Question: Can a stable metal have a negative static dielectric function, and does λ > μ require one?

The static interaction of two electrons in a metal is often written as v(q)/ε(q,0), with v(q) the bare Coulomb repulsion. If ε(q,0) had to be positive in a stable metal, this interaction would be repulsive at every q, and the phonon-mediated attraction λ could not exceed the Coulomb repulsion μ. Which values of ε(q,0) does causality allow at finite q? What follows for λ − μ, and where does jellium stand? I would like to see every step, and a number for aluminium along [100].

Answer

In short: causality and passivity give 1/ε(q,0) ≤ 1. This allows ε(q,0) ≥ 1 and also ε(q,0) < 0. When local fields and vertex corrections are left out, μ − λ is an average of v(q)/ε(q,0), so λ > μ requires negative ε(q,0) at some of the wavevectors that enter the average. Jellium has 1/ε(q,0) = 0 and therefore λ = μ.

1. Conventions and premises

I use SI units and the time factor exp(−iωt). The elementary charge is e > 0, and v(q) = e²/(ε₀q²), which reads 4πe²/q² in Gaussian units. N(0) is the density of states at the Fermi level per spin and per volume. All wavevectors have q > 0.

The premises of the general part are:

(a) The metal is in thermal equilibrium and responds linearly to a weak external charge.
(b) Local fields are left out: a potential of wavevector q induces charge at the same q.
(c) The response is the same for q and −q.
(d) The response is causal, has a finite static limit, and vanishes at large |ω| in the upper half of the complex frequency plane. Sharp modes are treated as limits of weakly damped ones.

Let an external charge produce the potential φ_ext(q,ω). Electrons and ions together respond with the induced charge density

ρ_ind = χ(q,ω) φ_ext.

Poisson's equation gives the induced potential ρ_ind/(ε₀q²). The dielectric function is defined by φ_tot = φ_ext/ε, so

1/ε(q,ω) = 1 + χ(q,ω)/(ε₀q²).     (1)

The external charge is the quantity under outside control. Hence 1/ε − 1 is the causal response function.

2. The sign of the absorptive part

Take φ_ext = φ₀ cos θ with θ = qx − ωt and ω > 0. Write χ = χ′ + iχ″. The induced charge density is the real part of χφ₀ exp(iθ):

ρ_ind = φ₀ (χ′ cos θ − χ″ sin θ).

The coupling energy per volume is ρφ_ext, so the drive does work at the rate ρ_ind ∂φ_ext/∂t per volume. Here ∂φ_ext/∂t = ωφ₀ sin θ. Over one period, the mean of sin θ cos θ is 0 and the mean of sin²θ is 1/2. The mean power per volume is therefore

P = −ω χ″ φ₀²/2.     (2)

A system in thermal equilibrium cannot deliver net work to a cyclic drive, by the second law. So P ≥ 0, which means χ″ ≤ 0 for ω > 0. By equation (1),

Im[1/ε(q,ω)] ≤ 0 for ω > 0.     (3)

3. From causality to the static bound

Define f(ω) = 1/ε(q,ω) − 1. By causality f is analytic in the upper half-plane. Integrate f(z)/z along the real axis, pass the point z = 0 on a small semicircle above it, and close the path with a large semicircle in the upper half-plane. The path encloses no singularity, so the integral is zero. The large arc contributes nothing because f vanishes there. The small arc is run clockwise and contributes −iπf(0). Thus

P∫ f(ω)/ω dω = iπ f(0), with ω from −∞ to ∞,

where P∫ denotes the principal value.

Real drives produce real responses. Together with premise (c), this gives f(−ω) = f(ω)* on the real axis. So f(0) is real and Im f is odd. The imaginary part of the last equation becomes

1/ε(q,0) = 1 + (2/π) ∫ Im[1/ε(q,ω)]/ω dω, with ω from 0 to ∞.     (4)

By (3) the integrand is nowhere positive. Therefore

1/ε(q,0) ≤ 1.     (5)

The cases are:

• If 0 < 1/ε(q,0) ≤ 1, then ε(q,0) ≥ 1.
• If 1/ε(q,0) < 0, then ε(q,0) < 0.
• If 1/ε(q,0) = 0, the screening is complete and |ε| diverges as ω → 0.

The interval 0 ≤ ε(q,0) < 1 is excluded. Negative values are not.

4. What this says about λ − μ

Two further premises enter. Electrons interact as test charges, so vertex corrections are left out, and the interaction is v(q)/ε(q,ω). The parameters μ and λ are defined from its static value, averaged over pairs of states k and k′ on the Fermi surface with q = |k − k′|. Angle brackets denote this average, which is assumed to converge.

For a spherical Fermi surface of radius k_F, q² = 2k_F²(1 − cos ϑ), where ϑ is the angle between k and k′. Then q dq = k_F² sin ϑ dϑ, and the uniform weight sin ϑ dϑ/2 becomes q dq/(2k_F²) for q from 0 to 2k_F. This weight is positive.

Let ε_el(q) be the static dielectric function with the ions held fixed. The Coulomb part is

μ = N(0) ⟨v(q)/ε_el(q)⟩.

The ions add the rest of the interaction, and λ is minus that addition:

λ = −N(0) ⟨v(q)/ε(q,0) − v(q)/ε_el(q)⟩.

Adding the two definitions with their signs gives

μ − λ = N(0) ⟨v(q)/ε(q,0)⟩.     (6)

Suppose that 1/ε(q,0) ≥ 0 at every q in the average. Then the right side is not negative and λ ≤ μ. Conversely, λ > μ requires ε(q,0) < 0 on a part of the q range with nonzero weight. The negative part must also outweigh the positive part, so a negative ε at some q is necessary but not by itself sufficient.

Write μ_q and λ_q for the contributions of a single q before averaging. The bound (5) then reads

λ_q − μ_q ≥ −N(0) v(q).     (7)

This limits how repulsive the net static interaction can be. It sets no upper limit on λ_q − μ_q.

5. A model in which the sign can be followed

Let the electrons follow slow fields statically, in the Thomas–Fermi approximation. A total potential φ lowers the electron energy by eφ and raises the electron density by 2·N(0)eφ, the factor 2 counting spin. The induced electronic charge density is −2·N(0)e²φ. Poisson's equation then gives

ε_el(q) = 1 + k_s²/q², with k_s² = 2·N(0)e²/ε₀.     (8)

Let the ions have density n, charge Ze and mass M, and let u be their displacement along q. The average total field E acts on them. All other forces on the ions are collected in a term −Mω_s²u, where ω_s² depends on q and may have either sign. These other forces are taken not to act on the electrons. Newton's law is

−Mω²u = ZeE − Mω_s²u.

Solving for u and forming the ionic polarisation nZeu gives

nZeu = ε₀ Ω²/(ω_s² − ω²) E, with Ω² = nZ²e²/(ε₀M).

Adding this to the electronic response yields

ε(q,ω) = ε_el + Ω²/(ω_s² − ω²).     (9)

A free longitudinal oscillation has a total field without external charge, so it requires ε = 0. Its frequency ω_L obeys

ω_L² = ω_s² + ω_J², with ω_J² = Ω²/ε_el.     (10)

Inverting (9) and using (10),

1/ε(q,ω) = (1/ε_el) [1 − ω_J²/(ω_L² − ω²)].     (11)

At ω = 0 this is

1/ε(q,0) = (1/ε_el) (1 − ω_J²/ω_L²).     (12)

The lattice is stable against this mode when ω_L² > 0. Then (12) gives 1/ε(q,0) < 1/ε_el < 1, in agreement with (5). Since the model electrons respond instantly, 1/ε tends to 1/ε_el instead of 1 at high frequency, and 1/ε_el replaces the leading 1 in (4).

By the definitions in section 4,

μ_q = N(0)v/ε_el = k_s²/[2(q² + k_s²)] and λ_q = μ_q ω_J²/ω_L².     (13)

So λ_q > μ_q holds exactly when ω_L < ω_J, which by (12) is the condition ε(q,0) < 0.

This λ_q agrees with the one from phonon exchange. A displacement u changes the bare electron energy by an amount of magnitude nZvqu, and the electrons screen it by 1/ε_el. In a crystal of volume V, the quantised mode has the squared amplitude ħ/(2nMVω_L). The squared coupling is therefore

|g|² = (nZvq/ε_el)² ħ/(2nMVω_L).

Second-order exchange of a phonon at zero energy transfer gives the interaction −2|g|²/(ħω_L). Multiplied by V, its magnitude is

2|g|²V/(ħω_L) = nZ²v²q²/(Mε_el²ω_L²) = (v/ε_el) ω_J²/ω_L²,

where vq² = e²/ε₀ was used. Multiplication by N(0) reproduces λ_q in (13).

6. Jellium, and why a negative ε is not an instability

In jellium the ions form a uniform charged fluid, and the average field is the sole force on them. Then ω_s² = 0 and ω_L = ω_J. Equation (12) gives 1/ε(q,0) = 0 at every q > 0, and (13) gives λ_q = μ_q. After averaging, λ = μ. Jellium is the marginal case.

If ω_s² < 0, the other forces alone would drive the ions away from their positions. The average field can still restore them: by (10) the mode is stable as long as ω_J² > −ω_s². In this range ε(q,0) is negative. The function ε itself then has a pole at ω = i|ω_s|, in the upper half-plane, so a relation like (4) does not hold for ε − 1. The causal function 1/ε has its poles at the real frequencies ±ω_L. This is why causality restricts 1/ε and leaves negative ε open.

As ω_L² → 0 from above with ω_J fixed, λ_q − μ_q grows without limit. Within the model, lattice stability demands ω_L² > 0 and sets no finite ceiling on λ_q − μ_q.

7. Aluminium along [100]

For a cubic crystal, take q and u along [100]. The strain ∂u/∂x produces the stress C₁₁ ∂u/∂x, and the equation of motion is nM ∂²u/∂t² = C₁₁ ∂²u/∂x², with the mass density carried by the ions. Hence

ω_L² = C₁₁q²/(nM)

in the range of linear dispersion. With the electron density n_e = Zn, equations (8) and (10) give

nMω_J² = n_e²e²q²/[ε₀(q² + k_s²)].

Dividing the two removes the ion mass:

λ_q/μ_q = ω_J²/ω_L² = (B/C₁₁) k_s²/(q² + k_s²), with B = n_e²/[2·N(0)].     (14)

For free electrons the density varies as the Fermi energy E_F to the power 3/2. Its derivative is 2·N(0) = 3n_e/(2E_F), so B = 2n_eE_F/3.

The compiled room-temperature value for fcc Al is C₁₁ = 106.75 GPa (listed by D. N. Blaschke). For the electrons I use a free-electron model with the assumed density n_e = 1.8 × 10²⁹ m⁻³ and the free electron mass, at zero electron temperature. The wavevector is q = 1 nm⁻¹ along [100], where linear dispersion is taken to hold.

The steps are:

E_F = ħ²(3π²n_e)^(2/3)/(2m_e) = 11.6 eV
k_s = 20.5 nm⁻¹
ε_el = 421
B = 223 GPa
λ_q/μ_q = 2.09

The ratio exceeds 1, so the static dielectric function is negative. Equation (12) gives

1/ε(q,0) = −0.00258, or ε(q,0) = −387.

From (13), μ_q = 0.499 and λ_q = 1.04, so

λ_q − μ_q = 0.543.

The elastic constant equivalent to the forces outside the average field is nMω_s²/q² = C₁₁(1 − λ_q/μ_q) = −116 GPa. It is negative, while the full constant C₁₁ is positive: the mode is stable and ε(q,0) is below zero.

How soft must the lattice be for λ_q to exceed μ_q at this wavevector? The plot shows both against the elastic constant C₁₁, varied in the model with q = 1 nm⁻¹ and n_e = 1.8 × 10²⁹ m⁻³ held fixed. The curves cross at the jellium value of 223 GPa; below it λ_q > μ_q and ε(q,0) < 0, and the measured constant of aluminium lies on that side.

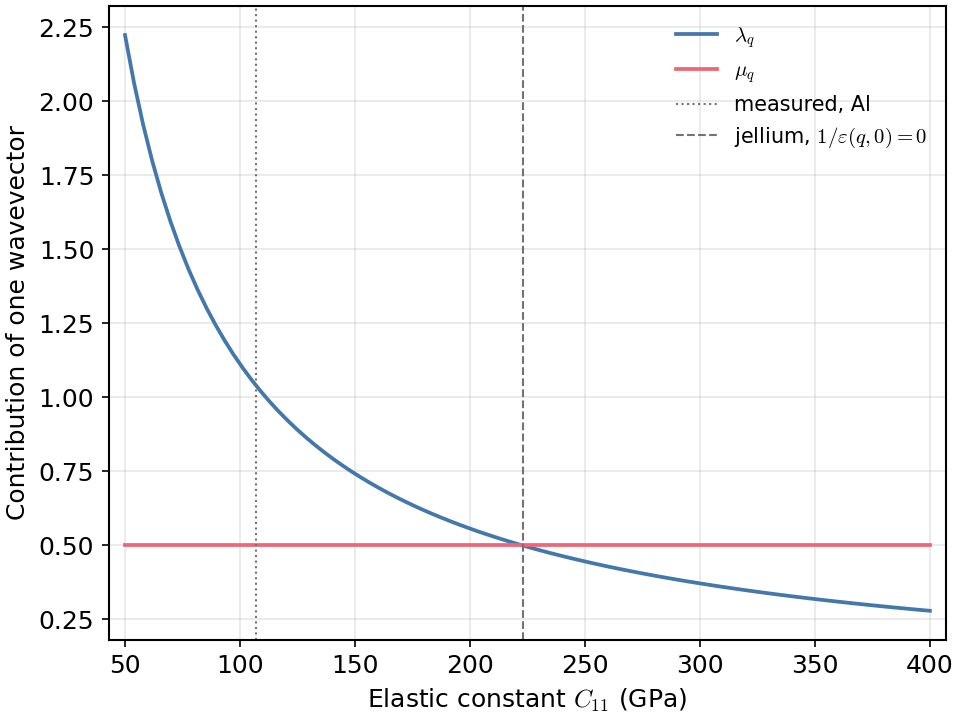

These numbers describe the model with the measured C₁₁ inserted. They are the contribution of one wavevector along [100]; the Fermi-surface averages λ and μ in (6) would need ε(q,0) at all q that connect states on the Fermi surface.